Maximum resonance signal of correlated spin pairs at a transistor interface

The recombination current of a transistor rises when microwaves flip the spins of electrons held at interface defects. For random pairs that recombine through the singlet state, the largest relative rise is r/(r + 4d), where r is the singlet recombination rate and d the dissociation rate. Two derivations follow, one from rate equations and one from the density matrix.

1. The model and its conventions

Take a model silicon carbide transistor with defects at the interface between the semiconductor and its gate oxide. A pair consists of two unpaired electrons, one on each of two neighbouring defects. Recombination moves one electron onto the other defect, where both share one orbital. The Pauli principle then requires the spin singlet

|S⟩ = (|↑↓⟩ − |↓↑⟩)/√2.

The first arrow belongs to spin 1, the second to spin 2, and the magnetic field points along z. The transfer conserves spin, so the three triplet states |↑↑⟩, |↓↓⟩ and |T₀⟩ = (|↑↓⟩ + |↓↑⟩)/√2 do not recombine.

The premises shared by both derivations are these:

• Pairs form at a fixed total rate G and are random: each of the four spin states receives G/4.
• A pair in the singlet state recombines at rate r > 0. A pair in any spin state dissociates at rate d > 0.
• There is no spin relaxation, and the two spins have no exchange or dipolar coupling.
• Mixing of S and T₀ is full: the angular resonance frequencies ω₁ and ω₂ of the two spins differ by much more than r and d.
• The rates r, d and G do not depend on the magnetic field.

The yield Y is the fraction of formed pairs that recombine; the others dissociate. Y₀ denotes the yield without microwaves and Y₁ the yield with spin 1 saturated in every pair. The signal is the relative increase

s = (Y₁ − Y₀)/Y₀.

Because G is fixed, s is also the relative increase of the recombination current carried by the pairs.

2. First derivation: rate equations

Without coupling, the energy states of a pair are the four product states. The singlet weight of |↑↓⟩ and of |↓↑⟩ is 1/2, while that of |↑↑⟩ and |↓↓⟩ is zero. Antiparallel pairs therefore recombine at rate r/2 and parallel pairs at rate zero.

Let microwaves flip spin 1 at rate w in each direction. A flip turns ↑↑ into ↓↑ and ↓↓ into ↑↓, and the reverse. Each flip thus converts a parallel pair into an antiparallel one or back. With p the number of parallel pairs and a the number of antiparallel pairs, each class is fed at G/2, and the steady state obeys

0 = G/2 − (d + w) p + w a
0 = G/2 − (r/2 + d + w) a + w p.

The determinant of this linear system is

D = (d + w)(r/2 + d + w) − w² = d(r/2 + d) + w(r/2 + 2d),

and its solution for the antiparallel pairs is

a = (G/2)(d + 2w)/D.

The yield is the recombination rate (r/2)a divided by G:

Y(w) = r(d + 2w) / [2d(r + 2d) + 2w(r + 4d)].

Without microwaves, w = 0 and

Y₀ = r/[2(r + 2d)].

At saturation w tends to infinity. The terms proportional to w then remain, and

Y₁ = r/(r + 4d).

The ratio of the two yields is 2(r + 2d)/(r + 4d). Subtracting one gives

s = [2r + 4d − (r + 4d)]/(r + 4d) = r/(r + 4d).

The same algebra at finite w gives the approach to saturation:

Y(w)/Y₀ − 1 = [r/(r + 4d)] · w/(w + w½), with w½ = d(r + 2d)/(r + 4d).

This expression rises steadily with w, so the saturated value is its upper limit. Half of that limit is reached at w = w½.

The mechanism can be read from the two yields. Without microwaves, half of the pairs are parallel and can leave only by dissociation. Saturation makes every pair spend half of its time antiparallel, so that all pairs recombine at the mean rate r/4.

3. Second derivation: averaging the singlet projector

This route follows the density matrix ρ of one pair from its formation. It uses neither flip rates nor populations of energy states. Hamiltonians are written as angular frequencies, that is, divided by ħ.

Step 1: the yield as a time integral. A random pair starts with ρ(0) = 1/4 times the unit matrix. With the singlet projector Pₛ = |S⟩⟨S|, its evolution is

dρ/dt = −i[H, ρ] − (r/2)(Pₛρ + ρPₛ) − dρ.

The trace of ρ is the probability that the pair still exists. It decreases at the rate r Tr(Pₛρ) + d Tr ρ, where the first term is recombination and the second dissociation. Since d > 0, every pair ends in one of these two ways, and

Y = 1 − d ∫₀^∞ Tr ρ dt.

Step 2: a frame in which H is constant. Apply a microwave field that rotates about z at the resonance frequency ω₁ of spin 1. Let it act on both spins with the same strength Ω, the angular Rabi frequency. In a frame rotating about z with the field,

H′ = ½Ω(σ₁x + σ₂x) + ½Δ σ₂z, with Δ = ω₂ − ω₁ taken positive.

Here σ₁ and σ₂ are the Pauli vectors of the two spins. The projector is

Pₛ = ¼(1 − σ₁·σ₂).

It depends on the scalar product alone, so a common rotation of both spins leaves it unchanged. The starting state and the trace are unchanged as well.

Step 3: averaging. Remove the motion due to H′ by the transformation ρ̃ = exp(iH′t) ρ exp(−iH′t). The projector then becomes Pₛ(t) = exp(iH′t) Pₛ exp(−iH′t), a constant part P̄ plus terms that oscillate at the transition frequencies of H′. Let all nonzero transition frequencies grow without bound while r, d and the ratio Ω/Δ stay fixed. By the averaging theorem for linear differential equations, ρ̃ on any finite time interval tends to the solution with Pₛ(t) replaced by P̄. The bound Tr ρ ≤ exp(−dt) controls the rest of the time integral. The averaged solution is

ρ̃(t) = ¼ exp[−(rP̄ + d)t].

Its trace equals that of ρ. If P̄ has the eigenvalues p₁ to p₄, integration over time gives

Y = 1 − ¼ Σ d/(r pⱼ + d) = ¼ Σ r pⱼ/(r pⱼ + d).

Step 4: no microwaves. With Ω = 0, spin 2 precesses about z at frequency Δ, while spin 1 is at rest in the rotating frame. The x and y components of σ₂ average to zero, which leaves

P̄ = ¼(1 − σ₁z σ₂z).

Its eigenvalues are 0, 0, 1/2 and 1/2. The sum gives

Y₀ = ½ · (r/2)/(r/2 + d) = r/[2(r + 2d)].

Step 5: spin 1 driven. Now spin 1 precesses about x at frequency Ω. Spin 2 precesses at W = √(Ω² + Δ²) about the unit vector n = (Ω, 0, Δ)/W. Each Pauli vector consists of a constant part along its own axis and a part that rotates about that axis. In the scalar product, the mixed terms oscillate at Ω, W or W ± Ω. The constant part that remains is

P̄ = ¼[1 − c σ₁x (n·σ₂)], with c = Ω/W.

The product σ₁x (n·σ₂) has the eigenvalues +1 and −1, each twice. The eigenvalues of P̄ are thus (1 + c)/4 and (1 − c)/4, each twice. Inserting them in the yield and dividing by Y₀ gives

s(c) = r(r + 4d)(1 − c²) / [(r + 4d)² − r²c²].

To drive spin 1 selectively, let Ω/Δ tend to zero. Then c tends to zero and all four eigenvalues tend to 1/4. The results are

Y₁ = (r/4)/(r/4 + d) = r/(r + 4d) and s = r/(r + 4d),

as in the first derivation.

Step 6: why this is a maximum. Averaging preserves the trace, so the eigenvalues of P̄ add up to Tr Pₛ = 1 and their mean is 1/4. They are not negative, because P̄ is an average of projectors. The function f(p) = rp/(rp + d) has the second derivative −2r²d/(rp + d)³, which is negative for p ≥ 0. Jensen's inequality then gives

Y = ¼ Σ f(pⱼ) ≤ f(1/4) = r/(r + 4d).

The bound applies to every constant H′ whose nonzero transition frequencies are large compared with r and d. Selective saturation of one spin reaches it in the limit c → 0.

4. What each route assumes

Both routes use the shared premises of section 1. They differ in how they treat the spin motion.

The rate equations assume that the pair is described by populations of the product states, each recombining at r times its singlet weight. They also assume that microwaves cause random flips of spin 1 at equal rates in both directions and leave spin 2 alone. Saturation means that w is large compared with r and d.

The density matrix assumes a coherent rotating field, exactly on resonance with spin 1 and equally strong at both spins. The factor 1/2 in the antiparallel recombination rate is now a result of the averaging. Saturation means that Ω is large compared with r and d, and selectivity means that Ω is small compared with Δ. The required order is therefore r, d ≪ Ω ≪ Δ.

5. Reading the result

Neither Y₀ nor Y₁ contains the magnetic field or the microwave frequency. Under the stated premises, the maximum signal is the same at every field at which mixing is full and spin 1 is saturated selectively.

Since d > 0, s is less than one. It approaches one as d/r tends to zero, where Y₀ tends to 1/2 and Y₁ to 1. The dependence on the ratio d/r is as follows:

d/r = 0.0500: Y₀ = 0.455, Y₁ = 0.833, s = 0.833
d/r = 0.250: Y₀ = 0.333, Y₁ = 0.500, s = 0.500
d/r = 1: Y₀ = 0.167, Y₁ = 0.200, s = 0.200
d/r = 5: Y₀ = 0.0455, Y₁ = 0.0476, s = 0.0476

The last two columns agree because the relative increase equals the saturated yield itself. Solving for the ratio of rates gives

d/r = (1 − s)/(4s),

so a saturated signal of the pair current determines d/r, though not r and d separately.

6. Worked example for the model transistor

Assume r = 3 × 10⁶ s⁻¹ and d = 10⁶ s⁻¹. The yield rises from Y₀ = 0.300 to Y₁ = 0.429, and the maximum signal is s = 0.429. In the rate picture, half of this signal is reached at a flip rate w½ = 7.14 × 10⁵ s⁻¹.

For a coherent field, assume Ω = 6 × 10⁷ s⁻¹ and Δ = 6 × 10⁸ s⁻¹. The formula for s(c) gives 0.4251. Solving the density-matrix equation of step 1 with H′ and the same four parameters, without averaging, gives 0.4248.

The signal computed without averaging comes close to r/(r + 4d) only in a window of Ω between the rates and Δ, and it falls off on both sides. It is plotted against Ω together with the averaged formula s(c), for fixed r = 3 × 10⁶ s⁻¹, d = 10⁶ s⁻¹ and Δ = 6 × 10⁸ s⁻¹. Towards small Ω the two curves separate, because the averaging presumes that Ω is large compared with r and d; towards large Ω they fall together as selectivity is lost.

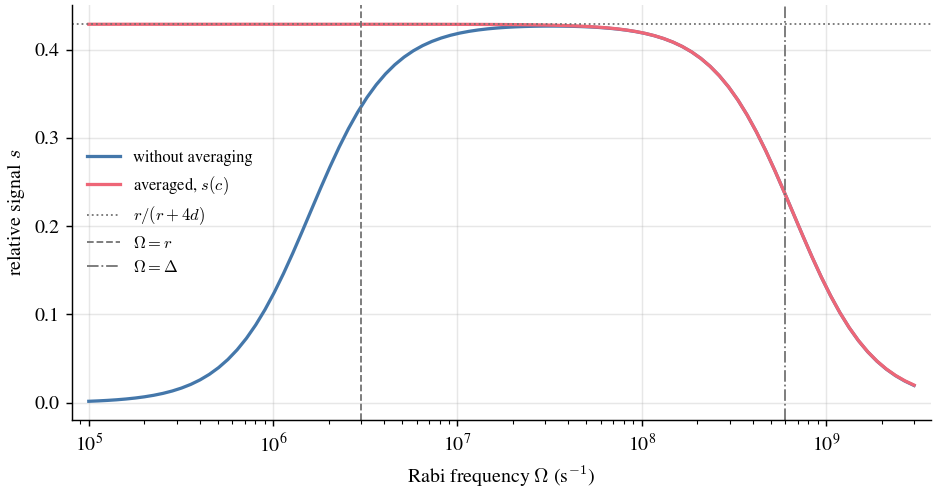

Suppose that the total current through a forward-biased junction of the model transistor is 50 nA and rises by 6 nA at saturation. Let each recombined pair contribute one elementary charge, and let the rest of the current stay constant. Because s is less than one, the pair current without microwaves must exceed the observed rise of 6 nA, whatever the values of r and d. This puts more than 12 % of the total current in the pair channel.

With the assumed rates, the pair current follows as the rise divided by s, which is 14 nA or 28 % of the total. Dividing it by the elementary charge and by Y₀ gives a pair formation rate G = 2.91 × 10¹¹ s⁻¹.